\section{Leaky oxide as a surface resistance for gallium doping}

\subsection{Result and conventions}

A gallium source holds the concentration $C_0$ at the outer face of an oxide of thickness $d$. Gallium crosses the oxide and enters silicon that contains none at the start. When the flux through the oxide is quasi-steady, the concentration at the silicon surface is
\begin{equation}
C_{\mathrm{Si}}(0,t)=kC_0\left[1-\exp\!\left(\frac{h^2t}{D_{\mathrm{Si}}}\right)\operatorname{erfc}\!\left(h\sqrt{\frac{t}{D_{\mathrm{Si}}}}\right)\right],
\qquad h=\frac{D_{\mathrm{ox}}}{kd}.
\label{eq:result}
\end{equation}

The conventions are these.
\begin{itemize}
\item The coordinate $x$ points into the silicon. The interface is at $x=0$, and the oxide fills $-d<x<0$.
\item All concentrations are atoms per volume, and a flux $J$ is positive towards the silicon.
\item The segregation coefficient is $k=C_{\mathrm{Si}}/C_{\mathrm{ox}}$, taken at the interface in local equilibrium.
\item $D_{\mathrm{ox}}$ and $D_{\mathrm{Si}}$ are constant diffusivities. Below, $D$ without a subscript means $D_{\mathrm{Si}}$, $C$ means $C_{\mathrm{Si}}$, and $S(t)=C(0,t)$.
\item The oxide keeps its thickness, the silicon is semi-infinite, and the interface holds no dopant of its own.
\end{itemize}

\subsection{From the oxide to a boundary condition}

Conservation of gallium in the oxide reads
\begin{equation}
J(-d,t)-J(0,t)=\frac{d}{dt}\int_{-d}^{0}C_{\mathrm{ox}}\,dx .
\end{equation}
Quasi-steady flow with little storage means that the right-hand side is dropped, for the whole layer and for each slice of it. The flux is then the same at every depth in the oxide, and by Fick's first law the oxide profile is a straight line. It runs from $C_0$ at the outer face to $S/k$ at the interface, so
\begin{equation}
J=\frac{D_{\mathrm{ox}}}{d}\left(C_0-\frac{S}{k}\right)=\frac{D_{\mathrm{ox}}}{kd}\,(kC_0-S)=h\,(kC_0-S).
\label{eq:flux}
\end{equation}
The factor $k$ in the denominator of $h$ comes from writing the driving difference in silicon concentrations. In these terms $1/h$ is a resistance in series with the silicon, and $h$ has the unit of a velocity.

The same flux enters the silicon. The problem to solve is therefore
\begin{align}
\frac{\partial C}{\partial t}&=D\frac{\partial^2C}{\partial x^2}\quad(x>0), & C(x,0)&=0, \label{eq:pde}\\
-D\left.\frac{\partial C}{\partial x}\right|_{x=0}&=h\,(kC_0-S), & C&\to0\quad(x\to\infty). \label{eq:bc}
\end{align}
Both derivations start here. The first transforms time and inverts the transform. The second stays in real time and turns the resistive boundary into one with a fixed concentration.

\subsection{Derivation 1: Laplace transform in time}

Let $\bar C(x,s)=\int_0^\infty e^{-st}C(x,t)\,dt$ with $s>0$. Since $C(x,0)=0$, Eq.~\eqref{eq:pde} becomes $s\bar C=D\,\partial^2\bar C/\partial x^2$. The solution that vanishes at large depth is
\begin{equation}
\bar C(x,s)=\bar S(s)\,e^{-x\sqrt{s/D}} .
\end{equation}
Its flux at $x=0$ is $\sqrt{Ds}\,\bar S$. The constant $kC_0$ has the transform $kC_0/s$, so Eq.~\eqref{eq:bc} gives
\begin{equation}
\sqrt{Ds}\,\bar S=h\left(\frac{kC_0}{s}-\bar S\right)
\quad\Longrightarrow\quad
\bar S=\frac{kC_0\,h}{s\,(h+\sqrt{Ds})}.
\end{equation}
With $a=h/\sqrt D$ this splits into two parts:
\begin{equation}
\frac{\bar S}{kC_0}=\frac{a}{s(\sqrt s+a)}=\frac1s-\frac{1}{\sqrt s\,(\sqrt s+a)} .
\label{eq:split}
\end{equation}
The first part is the transform of 1. For the second, consider
\begin{equation}
f(t)=e^{a^2t}\operatorname{erfc}(a\sqrt t),\qquad f(0)=1 .
\end{equation}
The derivative of $\operatorname{erfc}(z)$ is $-2e^{-z^2}/\sqrt\pi$. The product rule then gives
\begin{equation}
f'(t)=a^2f(t)-\frac{a}{\sqrt{\pi t}} .
\label{eq:ode}
\end{equation}
Let $F(s)$ be the transform of $f$. The transform of $1/\sqrt{\pi t}$ is $1/\sqrt s$, so Eq.~\eqref{eq:ode} becomes
\begin{equation}
sF-1=a^2F-\frac{a}{\sqrt s}
\quad\Longrightarrow\quad
(\sqrt s-a)(\sqrt s+a)\,F=\frac{\sqrt s-a}{\sqrt s}.
\end{equation}
For $s>a^2$ the common factor cancels and leaves $F=1/[\sqrt s(\sqrt s+a)]$. This is the second part of Eq.~\eqref{eq:split}. By Lerch's theorem, two continuous functions whose transforms agree for all sufficiently large $s$ are equal. Hence
\begin{equation}
S(t)=kC_0\,[1-f(t)],
\end{equation}
and inserting $a=h/\sqrt D$ gives Eq.~\eqref{eq:result}.

\subsection{Derivation 2: conversion to a fixed surface concentration}

Define the length $\ell=D/h$. Dividing the first condition in Eq.~\eqref{eq:bc} by $h$ and rearranging gives
\begin{equation}
C-\ell\,\frac{\partial C}{\partial x}=kC_0\qquad\text{at }x=0 .
\end{equation}
This suggests the new function
\begin{equation}
w(x,t)=C(x,t)-\ell\,\frac{\partial C}{\partial x}(x,t).
\label{eq:w}
\end{equation}
Because $D$ and $\ell$ are constants, $\partial C/\partial x$ obeys the same diffusion equation as $C$, and so does $w$. It starts from $w(x,0)=0$ for $x>0$ and has the fixed surface value $w(0,t)=kC_0$.

To find $w$, try $w=kC_0\,g(\eta)$ with $\eta=x/(2\sqrt{Dt})$. The diffusion equation becomes
\begin{equation}
g''+2\eta g'=0,\qquad g(0)=1,\qquad g(\infty)=0 .
\end{equation}
One integration gives $g'\propto e^{-\eta^2}$. A second one, with the two boundary values, gives $g=\operatorname{erfc}\eta$. The bounded solution of this fixed-concentration problem is unique, so
\begin{equation}
w(x,t)=kC_0\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\end{equation}

At a fixed time, Eq.~\eqref{eq:w} is a first-order differential equation in $x$ for $C$. Multiplying it by $e^{-x/\ell}$ gives
\begin{equation}
-\ell\,\frac{\partial}{\partial x}\left(e^{-x/\ell}C\right)=e^{-x/\ell}w .
\end{equation}
Integrate from $x$ to infinity, where $e^{-x/\ell}C$ vanishes:
\begin{equation}
C(x,t)=\frac1\ell\int_x^\infty e^{-(y-x)/\ell}\,w(y,t)\,dy .
\label{eq:int}
\end{equation}
Integration by parts turns this into
\begin{equation}
\frac{C}{kC_0}=\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)-\frac{1}{\sqrt{\pi Dt}}\int_x^\infty e^{-(y-x)/\ell}\,e^{-y^2/(4Dt)}\,dy .
\end{equation}
To do the remaining integral, complete the square:
\begin{equation}
\frac{y^2}{4Dt}+\frac y\ell=\left(\frac{y}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{\ell}\right)^2-\frac{Dt}{\ell^2}.
\end{equation}
Take the bracket as the new variable $v$, so that $dy=2\sqrt{Dt}\,dv$. With $1/\ell=h/D$ the whole profile is
\begin{equation}
\frac{C(x,t)}{kC_0}=\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)-\exp\!\left(\frac{hx}{D}+\frac{h^2t}{D}\right)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+h\sqrt{\frac tD}\right).
\label{eq:profile}
\end{equation}
At $x=0$ the first term equals 1 and the second becomes the product in Eq.~\eqref{eq:result}. This completes the second derivation.

\subsection{What each route assumes}

\textbf{Shared premises.} Both routes use Eqs.~\eqref{eq:pde} and \eqref{eq:bc}. They therefore share a constant $C_0$, constant diffusivities, a fixed oxide thickness, local equilibrium at the interface, initially undoped silicon and a uniform flux through the oxide. Agreement between the routes checks the solution of the boundary-value problem. It does not check the uniform flux, which is examined separately below.

\textbf{Derivation 1} assumes that the concentration has a Laplace transform in time, that the transform may be interchanged with the depth derivatives, and that $S(t)$ is continuous, as Lerch's theorem requires. A constant $h$ matters because the transform of $h(t)S(t)$ is in general not a product of transforms.

\textbf{Derivation 2} assumes that $C$ and $\partial C/\partial x$ are bounded, so that the uniqueness theorem applies to $w$. It needs no transform. A constant $h$ matters here for another reason. If $\ell$ changed with time, Eq.~\eqref{eq:w} would give
\begin{equation}
\frac{\partial w}{\partial t}-D\frac{\partial^2w}{\partial x^2}=-\frac{d\ell}{dt}\,\frac{\partial C}{\partial x},
\end{equation}
and $w$ would no longer obey the source-free diffusion equation.

\subsection{Reading the formula}

Write $z=h\sqrt{t/D}$. Completing the square in the definition of the error function gives
\begin{equation}
e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_0^\infty e^{-2zv-v^2}\,dv .
\end{equation}
The integrand falls as $z$ grows, so the surface concentration rises steadily. Expanding for small $z$, and substituting $v=u/(2z)$ for large $z$, gives the two limits
\begin{equation}
\frac{S}{kC_0}\simeq\frac{2h}{\sqrt\pi}\sqrt{\frac tD}\quad(z\ll1),
\qquad
1-\frac{S}{kC_0}\simeq\frac{1}{h}\sqrt{\frac{D}{\pi t}}\quad(z\gg1).
\end{equation}
The time scale between them is $\tau=D/h^2=k^2d^2D_{\mathrm{Si}}/D_{\mathrm{ox}}^2$. At fixed $k$ and diffusivities, doubling the oxide thickness makes the time to reach any chosen fraction of $kC_0$ four times longer.

The dose $Q$ is the time integral of the flux in Eq.~\eqref{eq:flux}, which equals $hkC_0f(t)$. Integrating Eq.~\eqref{eq:ode} from 0 to $t$ supplies $\int_0^t f\,dt'$, and the result is
\begin{equation}
Q(t)=2kC_0\sqrt{\frac{Dt}{\pi}}-\ell\,S(t).
\label{eq:dose}
\end{equation}
The first term is the dose for a surface held at $kC_0$ from the start. The oxide resistance removes the amount $\ell S$.

\subsection{Worked model: 20 nm of oxide at 1000 °C}

The parameters below are assumed for a model of gallium doping at 1000 °C, and the numbers that follow belong to this model. The assumed values are $D_{\mathrm{Si}}$ = 1 nm$^2$/s, $D_{\mathrm{ox}}$ = 10 nm$^2$/s and $k$ = 20. With $d$ = 20 nm they give
\begin{itemize}
\item $h$ = 0.0250 nm/s,
\item $\ell$ = 40 nm,
\item $\tau$ = 1600 s.
\end{itemize}
The surface reaches half of $kC_0$ when $e^{z^2}\operatorname{erfc}z=1/2$. The root is $z$ = 0.769, which corresponds to 946 s.

After 1800 s, Eq.~\eqref{eq:dose} gives $Q/(kC_0)$ = 24.3 nm. A surface held at $kC_0$ for the same time would give 47.9 nm.

\subsection{Testing the quasi-steady premise}

The premise can be tested by keeping the storage in the oxide. Let the oxide be empty at $t=0$, with its outer face held at $C_0$ from then on. With $q=\sqrt{s/D_{\mathrm{ox}}}$, the transformed oxide profile is $\bar C_{\mathrm{ox}}=A\cosh qx+B\sinh qx$. The conditions at the interface are
\begin{equation}
A=\frac{\bar S}{k},\qquad -D_{\mathrm{ox}}qB=\sqrt{D_{\mathrm{Si}}s}\,\bar S
\quad\Longrightarrow\quad
B=-\sqrt{\frac{D_{\mathrm{Si}}}{D_{\mathrm{ox}}}}\;\bar S .
\end{equation}
Setting $\bar C_{\mathrm{ox}}(-d)=C_0/s$ then yields
\begin{equation}
\bar S=\frac{kC_0}{s\,(\cosh qd+r\sinh qd)},\qquad r=k\sqrt{\frac{D_{\mathrm{Si}}}{D_{\mathrm{ox}}}} .
\end{equation}
For $qd\ll1$ the bracket tends to $1+rqd=1+\sqrt{D_{\mathrm{Si}}s}/h$, which is the denominator found in Derivation 1. In time this corresponds to $t\gg d^2/D_{\mathrm{ox}}$.

For a comparison at finite times, expand the bracket as a geometric series in $e^{-2qd}$. Each term is proportional to $e^{-(2n+1)qd}/s$. This is the transform of a complementary error function, as the fixed-concentration problem shows. The two-layer result is
\begin{equation}
\frac{S_2(t)}{kC_0}=\frac{2}{1+r}\sum_{n=0}^{\infty}\left(\frac{r-1}{r+1}\right)^{\!n}\operatorname{erfc}\!\left(\frac{(2n+1)d}{2\sqrt{D_{\mathrm{ox}}t}}\right).
\end{equation}

In the model $d^2/D_{\mathrm{ox}}$ is 40 s. The table compares Eq.~\eqref{eq:result} with the two-layer result.

\begin{center}
\begin{tabular}{rccc}
$t$ (s) & $S/(kC_0)$ & $S_2/(kC_0)$ & excess of $S$ over $S_2$ (\%)\\
\hline
60 & 0.1858 & 0.1710 & 8.7\\
600 & 0.4377 & 0.4337 & 0.92\\
1800 & 0.5884 & 0.5868 & 0.29\\
7200 & 0.7570 & 0.7566 & 0.053
\end{tabular}
\end{center}

At all four times the quasi-steady formula lies above the two-layer result, and the relative excess shrinks from each row to the next. The formula begins with a linear oxide profile already in place, whereas the two-layer calculation must first fill the oxide.

Dropping the storage term in the oxide is the step tested by plotting $S/(kC_0)$ and $S_2/(kC_0)$ against time, with $d$ = 20 nm, $D_{\mathrm{Si}}$ = 1 nm$^2$/s, $D_{\mathrm{ox}}$ = 10 nm$^2$/s and $k$ = 20 held fixed. Well before $d^2/D_{\mathrm{ox}}$ = 40 s, the two-layer curve lies far below the quasi-steady one. The gap has become small at the marked time, and the curves merge at later times.

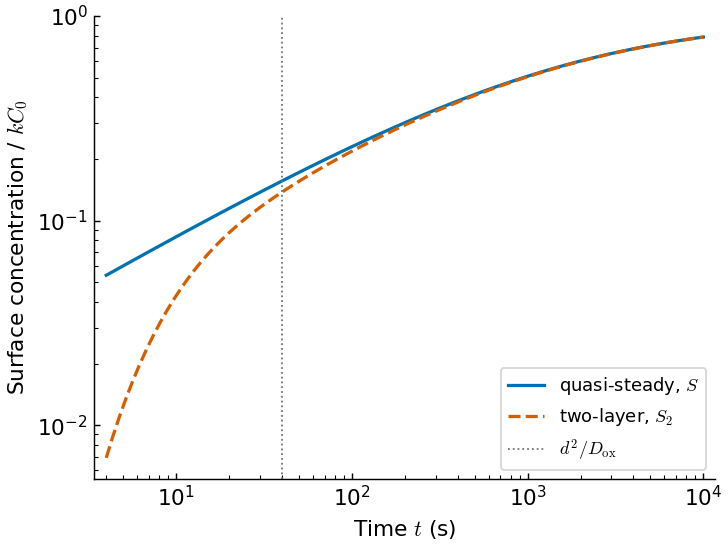

The ratio of the two time scales is $\tau/(d^2/D_{\mathrm{ox}})=k^2D_{\mathrm{Si}}/D_{\mathrm{ox}}=r^2$. A large $r^2$ therefore leaves an interval in which the oxide flux is already quasi-steady while the surface concentration still follows the square-root law. In the model $r^2$ is 40.